Dear colleague,

The distance over which source and drain reach into the channel of your gate-all-around DRAM access transistor is set by the pillar radius R, the oxide thickness t, and the relative permittivities ε_s of the semiconductor and ε_ox of the oxide. The electrostatic length λ that I derive for it obeys

λ² = R²/4 + [ε_s R²/(2ε_ox)] ln(1 + t/R).   (1)

I reach it twice. The first route takes the potential to be parabolic across the pillar. Then λ is the axial decay length of the centre potential, and the drain-induced barrier lowering under a long gate of length L falls as exp[−L/(2λ)]. The second route assumes no radial profile in the channel. It finds λ² as the pillar's share in a sum over the squared decay lengths of all modes of the field, and it bounds the longest of those lengths from both sides in terms of λ. After the derivations I evaluate both for a model pillar and set out what each assumes.

THE MODEL

Let r be the distance from the axis and z the distance along it. The semiconductor fills r < R, and the oxide fills R < r < b, with b = R + t. The gate, which is the word line, is a conductor at r = b and covers the whole channel, from the source plane z = 0 to the drain plane z = L. The carriers are electrons, and the drain is whichever of the bit-line and storage-node contacts has the higher potential. I abbreviate

s = b/R,   κ = ε_s/ε_ox,   β = κ ln s,

so that (1) reads λ² = R²/4 + βR²/2.

The transistor is off, and I take the pillar, the oxide and their interface to be free of charge. Let φ(r, z) be the electrostatic potential measured from that of the gate. With ε(r) equal to ε_s in the pillar and ε_ox in the oxide, Gauss's law gives

(1/r) ∂/∂r (ε r ∂φ/∂r) + ε ∂²φ/∂z² = 0.   (2)

The potential is regular on the axis and zero at r = b. Both φ and ε ∂φ/∂r are continuous at r = R. On the end planes I prescribe

φ(r, 0) = A h(r),   φ(r, L) = B h(r),   B = A + V_D,   (3)

where h = 1 in the pillar and h = ln(b/r)/ln s in the oxide. Here V_D ≥ 0 is the drain-source voltage. The constant A > 0 is the potential of the source relative to the gate, including the built-in and work-function differences. Raising the gate voltage V_G lowers A and B by the same amount.

An electron has potential energy −qφ, with q the elementary charge. If φ_min is the lowest potential on the axis, an electron travelling along the axis from the source meets a barrier U = q(A − φ_min). I define the coefficient of drain-induced barrier lowering at fixed gate voltage as

σ = −(1/q) ∂U/∂V_D = ∂φ_min/∂B,

and write σ₀ for its value at V_D = 0. A prime denotes the derivative of a function of one variable.

FIRST ROUTE: A PARABOLA ACROSS THE PILLAR

I begin by dropping the axial term of (2) in the oxide. There r ∂φ/∂r is then independent of r, and the solution that vanishes on the gate is φ = φ(R, z) h(r). Its radial slope on the oxide side of the interface is −φ(R, z)/(R ln s). Continuity of ε ∂φ/∂r makes the slope on the semiconductor side smaller by the factor κ, namely −φ(R, z)/(βR). The oxide and the gate are thereby replaced by one boundary condition on the pillar:

φ + βR ∂φ/∂r = 0   at r = R.   (4)

Inside the pillar I put φ = φ₀(z) + p(z) r², where φ₀ is the centre potential. A term linear in r is excluded by regularity on the axis. Condition (4) requires φ₀ + pR² + 2βR²p = 0, which fixes p and gives

φ(r, z) = φ₀(z) {1 − r²/[R²(1 + 2β)]}.   (5)

Where φ₀ is positive, the potential is highest on the axis, so the axis is the path of lowest electron energy.

The radial part of the Laplacian of pr² is 4p. Equation (2) in the pillar therefore becomes 4p + φ₀″ + r²p″ = 0. I impose it on the axis, where the last term vanishes. With p from (5),

φ₀″ = φ₀/λ²,   λ² = R²(1 + 2β)/4 = R²/4 + βR²/2.   (6)

This is (1). The solutions exp(±z/λ) identify λ as the axial decay length of the centre potential. The two terms of λ² divide in the same ratio as the two potential drops between axis and gate: by (5), the fraction 1/(1 + 2β) of φ₀ falls across the semiconductor and the fraction 2β/(1 + 2β) across the oxide.

To find the barrier, put ℓ = L/λ and impose the end values φ₀(0) = A and φ₀(L) = B. The solution of (6) is

φ₀(z) = {A sinh[(L − z)/λ] + B sinh(z/λ)}/sinh ℓ.   (7)

It is positive, and hence convex by (6). Its slopes at the ends are given by

λφ₀′(0) = (B − A cosh ℓ)/sinh ℓ,
λφ₀′(L) = (B cosh ℓ − A)/sinh ℓ.

The second is positive because B ≥ A. There is thus a minimum inside the channel, and with it a barrier, if and only if B < A cosh ℓ. I take this condition to hold.

The combination φ₀² − λ²φ₀′² does not depend on z, since its derivative is 2φ₀′(φ₀ − λ²φ₀″) = 0. At the minimum it equals φ_min², and at the source it equals A² − (B − A cosh ℓ)²/sinh²ℓ. Equating the two gives

φ_min = √(2AB cosh ℓ − A² − B²)/sinh ℓ.   (8)

Differentiation with respect to B yields

σ = (A cosh ℓ − B)/(φ_min sinh²ℓ).   (9)

At zero drain bias B = A. The identities cosh ℓ − 1 = 2 sinh²(ℓ/2) and sinh ℓ = 2 sinh(ℓ/2) cosh(ℓ/2) then reduce (8) to φ_min = A/cosh(ℓ/2), and (9) to

σ₀ = 1/{2 cosh[L/(2λ)]}.   (10)

For a long gate, meaning exp(ℓ) ≫ B/A, both cosh ℓ and sinh ℓ tend to exp(ℓ)/2 and the first term under the root in (8) dominates. Therefore

φ_min ≈ 2√(AB) exp[−L/(2λ)],
σ ≈ √(A/B) exp[−L/(2λ)].   (11)

The factor 2 in the exponent comes from the position of the barrier. In this limit (7) is the sum of a source tail A exp(−z/λ) and a drain tail B exp[−(L − z)/λ]. Their slopes cancel where the tails are equal, at z = L/2 − (λ/2) ln(B/A). The drain's influence thus has to cross half the gate, plus a distance that does not grow with L, to reach the top of the barrier.

SECOND ROUTE: THE MODES AND THE TRACE OF A GREEN FUNCTION

I now return to (2), keep its axial term in both materials, and use neither (4) nor (5). Write w(r) = ε(r) r. A product f(r) exp(±kz) solves (2) if

−(w f′)′ = k² w f,   (12)

with f regular on the axis, f(b) = 0, and f and wf′ continuous at R. This is a Sturm–Liouville problem with weight w. Multiplying by f and integrating by parts gives k² ∫ w f² dr = ∫ w f′² dr, so every k² is positive. Here and below, an integral without stated limits runs from 0 to b.

By the Sturm–Liouville theorem the eigenvalues form a sequence k₁ < k₂ < …, the modes fₙ are complete and orthogonal with weight w, and f₁ has no zero in r < b. I normalise them by fₙ(0) = 1. Each mode decays along the axis over its own length λₙ = 1/kₙ, and λ₁ is the longest.

The sum of the λₙ² can be found without solving for any mode. For a given function F(r), consider the equation −(wu′)′ = wF, with u regular on the axis and u(b) = 0. One integration shows that −w(r)u′(r) is the integral of wF from 0 to r. Divide by w, integrate inward from the gate, and exchange the order of the two integrations. The result defines an operator K:

u(r) = (KF)(r) = ∫ g(max(r, ρ)) w(ρ) F(ρ) dρ,   (13)

where g(r) is the integral of 1/w from r to b. Carrying out that integral gives

g(r) = ln(b/r)/ε_ox   in the oxide,
g(r) = [ln(R/r) + β]/ε_s   in the pillar.   (14)

For F = fₙ, comparison with (12) shows that u = λₙ² fₙ. The eigenvalues of K are therefore the squared decay lengths.

Mercer's theorem states that for a continuous, symmetric, positive kernel on a closed bounded interval, the sum of the eigenvalues equals the integral of the kernel along its diagonal. To apply it, multiply the modes by √r. The kernel becomes √(rρ) g(max(r, ρ)), integrated with the measure ε(ρ) dρ. It is symmetric, it is positive because its eigenvalues are, and it is continuous up to the axis because r ln r tends to zero there. Hence

Σ λₙ² = ∫ ε(r) r g(r) dr.   (15)

The pillar contributes to the right side the integral of r[ln(R/r) + β] from 0 to R. An antiderivative is (r²/2) ln(R/r) + r²/4 + βr²/2, which vanishes on the axis. The pillar's share is thus

R²/4 + βR²/2 = λ²,

and (1) has appeared a second time. The oxide contributes the integral of r ln(b/r) from R to b, which I call δ. Altogether,

Σ λₙ² = λ² + δ,   δ = (b² − R²)/4 − (R²/2) ln s.   (16)

Since 0 < ln(b/r) < (b − r)/r inside the oxide, the integrand of δ lies between 0 and b − r, so 0 < δ < t²/2. This term comes from the axial field in the oxide. If you delete the axial term of (2) there, the weight on the right of (12) vanishes in the oxide while g is unchanged, and the squared decay lengths add up to λ² itself.

Next I locate λ₁. Every term of (16) is positive, so λ₁² < λ² + δ. For a lower bound I use Rayleigh's principle: the largest eigenvalue of the symmetric operator K is at least ∫ wF (KF) dr / ∫ wF² dr for any nonzero square-integrable F. Choose F = 1 in the pillar and F = 0 in the oxide. Then −wu′ equals ε_s r²/2 in the pillar and ε_s R²/2 in the oxide. Integrating inward from the gate gives u(R) = βR²/2, and then u = λ² − r²/4 in the pillar. The Rayleigh quotient is the mean of this u over the pillar's cross-section. The mean of r² is R²/2, so

λ² − R²/8 ≤ λ₁² < λ² + δ.   (17)

Dividing by λ² = R²(1 + 2β)/4 and using δ < t²/2, I obtain

1 − 1/(2 + 4β) ≤ λ₁²/λ² < 1 + 2t²/[R²(1 + 2β)].   (18)

Both bounds tend to 1 as β grows at fixed t/R. In that limit the first mode takes up the whole sum, in the sense that its fraction tends to 1, and (1) gives its decay length. At finite β, (18) tells you how far the two lengths can differ.

For the barrier, expand the end profile in the modes:

h = Σ cₙfₙ,   cₙ = ∫ w h fₙ dr / ∫ w fₙ² dr.

The solution of (2) with the end values (3) is then

φ(r, z) = Σ cₙ fₙ(r) {A sinh[kₙ(L − z)] + B sinh(kₙz)}/sinh(kₙL).   (19)

The amplitude c₁ is positive because h and f₁ are. Near the middle of a long gate, the higher modes are smaller than the first by a factor of order exp[−(k₂ − k₁)L/2]. The potential on the axis there tends to c₁{A exp(−z/λ₁) + B exp[−(L − z)/λ₁]}. The product of these two terms is independent of z, so their sum is least when they are equal, and it is then twice the square root of their product. This gives

φ_min ≈ 2c₁√(AB) exp[−L/(2λ₁)],
σ ≈ c₁√(A/B) exp[−L/(2λ₁)].   (20)

The law (11) is recovered, with λ₁ in place of λ and with the additional amplitude c₁.

At V_D = 0 the minimum lies at z = L/2 for any gate length, as the maximum principle shows. The function A h(r) has the same boundary values as φ and solves (2) in each material, but its flux wAh′ steps downward at R, as a positive sheet of charge would make it do. Hence φ ≤ Ah, and so ∂φ/∂z ≤ 0 on the source plane. The derivative ∂φ/∂z also obeys (2), and it vanishes on the gate and, by mirror symmetry, on the midplane. It is therefore nowhere positive in the source half, and the potential falls from each end to the middle.

A small displacement of a minimum leaves its value unchanged to first order. I may thus differentiate (19) with respect to B at r = 0, z = L/2, with the result

σ₀ = Σ cₙ/{2 cosh[L/(2λₙ)]}.   (21)

To evaluate this you need the modes themselves. In each material (12) is Bessel's equation of order zero. With x = kR, the regular solution in the pillar is J₀(kr), and the solution in the oxide is Z₀(kr), where

Z₀ = aJ₀ + dY₀,   Z₁ = aJ₁ + dY₁,

and J and Y are the Bessel functions of the first and second kinds. The interface conditions read Z₀(x) = J₀(x) and Z₁(x) = κJ₁(x). With the Wronskian J₁Y₀ − J₀Y₁ = 2/(πx), their solution is

a = 1 + (πx/2)(κ − 1) J₁(x) Y₀(x),
d = −(πx/2)(κ − 1) J₀(x) J₁(x).   (22)

The gate condition selects the positive roots xₙ of

a J₀(sx) + d Y₀(sx) = 0,   (23)

and λₙ = R/xₙ.

For the numerator of cₙ, use (12) and integrate by parts. The boundary terms vanish because w(0) = 0 and h(b) = 0, leaving λₙ² ∫ w h′ fₙ′ dr. Now wh′ is zero in the pillar and equals −ε_ox/ln s in the oxide, so the numerator is λₙ² ε_ox J₀(xₙ)/ln s. For the denominator, r Z₀(kr)² has the antiderivative (r²/2)[Z₀(kr)² + Z₁(kr)²], and the same formula holds with J in place of Z. Adding the two regions and using the interface and gate conditions gives ε_ox R² Mₙ/2, with Mₙ defined below. Thus

cₙ = 2J₀(xₙ)/(xₙ² Mₙ ln s),
Mₙ = (κ − 1)[J₀(xₙ)² − κJ₁(xₙ)²] + s² Z₁(sxₙ)².   (24)

THE TWO ROUTES FOR YOUR PILLAR

Take R = 20 nm and L = 60 nm. For the rest I assume a model stack with t = 4 nm, ε_s = 12 and ε_ox = 4; all the numbers that follow belong to this model. Then β = 0.547. The semiconductor term of (1) is 100 nm² and the oxide term is 109 nm², so

λ = 14.5 nm,   L/(2λ) = 2.07.

On the second route δ = 7.54 nm², and (17) places λ₁ between 12.6 nm and 14.7 nm before any root is sought. Equations (22) to (24) give the first four modes:

n = 1:   x₁ = 1.541,   λ₁ = 13.0 nm,   c₁ = 1.33
n = 2:   x₂ = 4.173,   λ₂ = 4.79 nm,   c₂ = −0.474
n = 3:   x₃ = 7.090,   λ₃ = 2.82 nm,   c₃ = 0.228
n = 4:   x₄ = 10.04,   λ₄ = 1.99 nm,   c₄ = −0.131

The first mode supplies 78 percent of the sum (16), and λ exceeds λ₁ by 11 percent. Here is σ₀ for four gate lengths, from (10) and from the first four terms of (21):

L = 40 nm:   parabola 0.236,   modes 0.265
L = 60 nm:   parabola 0.124,   modes 0.129
L = 90 nm:   parabola 0.0445,   modes 0.0414
L = 120 nm:   parabola 0.0158,   modes 0.0130

At your gate length the bare exponential exp[−L/(2λ)] is 0.126. The two routes differ there by 4.6 percent of the parabolic value, as the net result of two opposing factors: the mode solution has the shorter decay length, but its amplitude c₁ exceeds 1. The two values of σ₀ cross at L = 71 nm. For long gates the ratio of (21) to (10) tends to c₁ exp[−(L/2)(1/λ₁ − 1/λ)], which keeps falling with L. In that limit a tenfold reduction of σ costs an extra gate length of 2λ ln 10 = 66.6 nm on the first route and 2λ₁ ln 10 = 59.8 nm on the second.

The gate length L is varied in the plot, which shows σ₀ from (10) and from the first four terms of (21) on a logarithmic scale, with R = 20 nm, t = 4 nm, ε_s = 12 and ε_ox = 4 held fixed. To the left of the crossing at 71 nm the parabola gives less barrier lowering than the modes, and to the right it gives more. As the gate lengthens, the mode sum joins the straight line c₁ exp[−L/(2λ₁)], which falls more steeply than the parabolic result because λ₁ < λ.

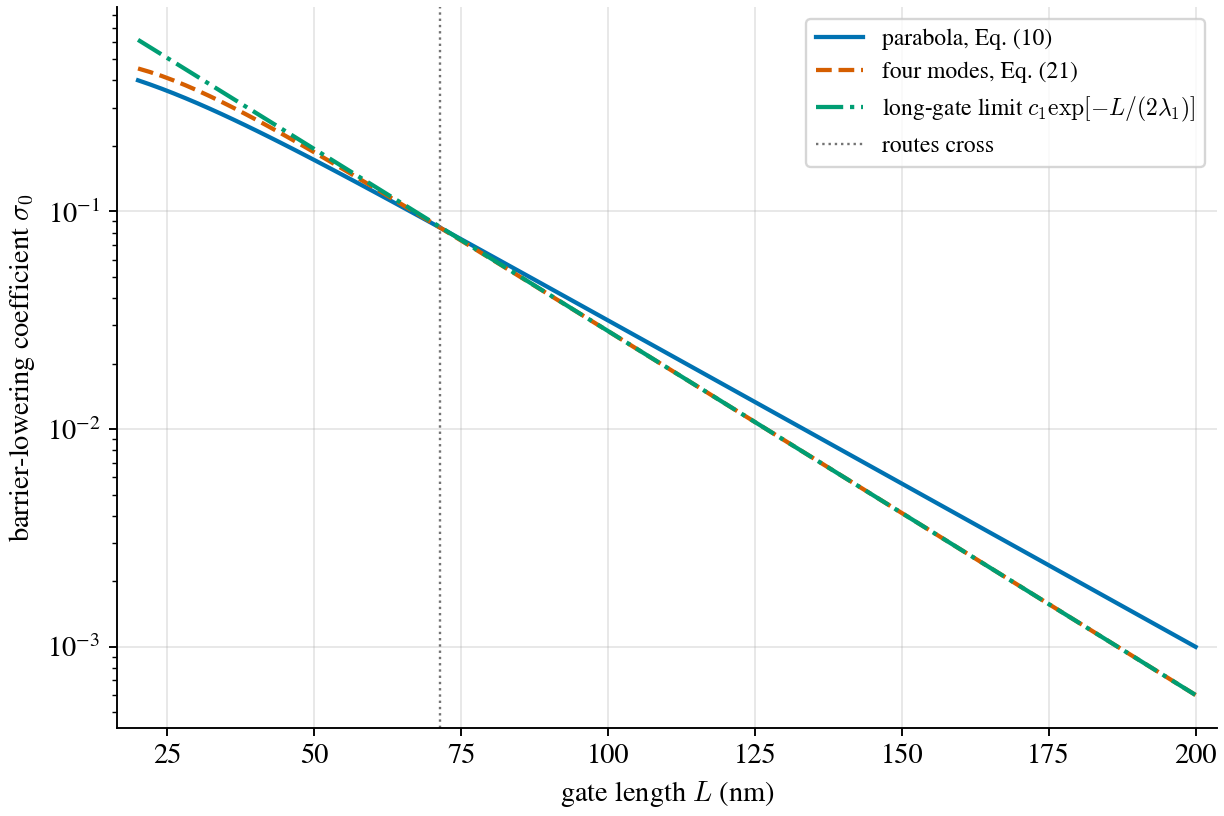

For a finite bias, assume an off state with A = 0.6 V and apply V_D = 1 V. Then B/A = 2.67 is below cosh ℓ = 31.6, so (8) applies. It gives a barrier that falls from 451 meV at zero drain bias to 359 meV. The minimum of (19) on the axis, with four modes, gives a fall from 445 meV to 348 meV.

You can convert σ₀ into a threshold shift if you define the threshold V_T as the gate voltage at which U takes a fixed value. At V_D = 0, mirror symmetry makes φ_min respond to A and to B with the same coefficient σ₀ on either route. With dA = −dV_G and dB = −dV_G + dV_D, the barrier changes by dU = −q[(1 − 2σ₀) dV_G + σ₀ dV_D]. Setting this to zero gives

dV_T/dV_D = −σ₀/(1 − 2σ₀)   at V_D = 0.   (25)

For your gate length the threshold falls at the rate of 0.165 V per volt on the first route and 0.175 V per volt on the second.

WHAT EACH ROUTE ASSUMES

Both rest on the model: a circular pillar of constant radius, a uniform isotropic permittivity in each material, a gate that is one equipotential over the whole length, end planes at prescribed potentials, and no charge between them. Both read the barrier on the axis. The absence of mobile charge makes the problem linear and confines the results to the off state. A fixed charge would add a source term to (2) that is independent of bias. The difference between the potentials at two biases would still obey (2), so the decay lengths would be unchanged.

The first route adds three premises. The first is that the oxide carries a radial field with no axial term in Gauss's law, which led to (4). You can isolate its effect by keeping (4) and giving up the parabola. Inserting J₀(kr) into (4) gives J₀(x) = βxJ₁(x), whose first root corresponds to a decay length of 12.9 nm. This premise thus shortens λ₁ by 0.12 nm in the model pillar. The step from there to λ, which the remaining approximation of the radial dependence produces, is the larger one, at 1.61 nm.

The second premise is the parabola itself. By (5) the surface potential is the same fraction of the centre potential at every z, here 0.522. The parabola therefore cannot reproduce the flat end profile (3) across the pillar, and the route matches the end values on the axis. That choice fixes the amplitude in (11) at 1 where (20) has c₁.

The third premise is that the field equation is imposed on the axis. Away from it, (5) and (6) leave in the Laplacian a remainder r²p″ = −r²φ₀/(4λ⁴). At the surface its magnitude is the fraction 1/(1 + 2β) = 0.478 of the term φ₀″ that was kept. For a general φ₀, the Laplacian of (5) is [(λ² − r²/4)φ₀″ − φ₀]/λ². Had I made it vanish at a radius r, the squared decay length would have been λ² − r²/4. Had I made its mean over the cross-section vanish, I would have found λ² − R²/8, the lower bound in (17). The term R²/4 in (1) thus belongs to the choice of the axis.

The second route uses none of these three premises. The sum rule (16) and the bounds (17) follow from the radial problem (12) and hold for any R, t and positive permittivities. They do not involve the end planes. The amplitudes cₙ do, so the numbers from (19) and (21) rest on the whole profile h in (3), including its logarithmic part across the oxide.

To pass from the sum rule to a single exponential with the length (1), the second route needs two further conditions. The gate must be long enough for the first mode to dominate at the barrier and for its two tails to separate, which requires exp[−(k₂ − k₁)L/2] ≪ 1 and exp(L/λ₁) ≫ B/A. For your pillar these two exponentials are 0.019 and 100. And λ₁ must be close to λ, which (17) guarantees when R²/8 and δ are both small compared with λ². Here they are the fractions 0.24 and 0.036 of it. If you plot ln σ₀ against L for long gates of this cross-section, the model predicts the slope −1/(2λ₁), and (1) determines the length in that slope to within the bounds (17).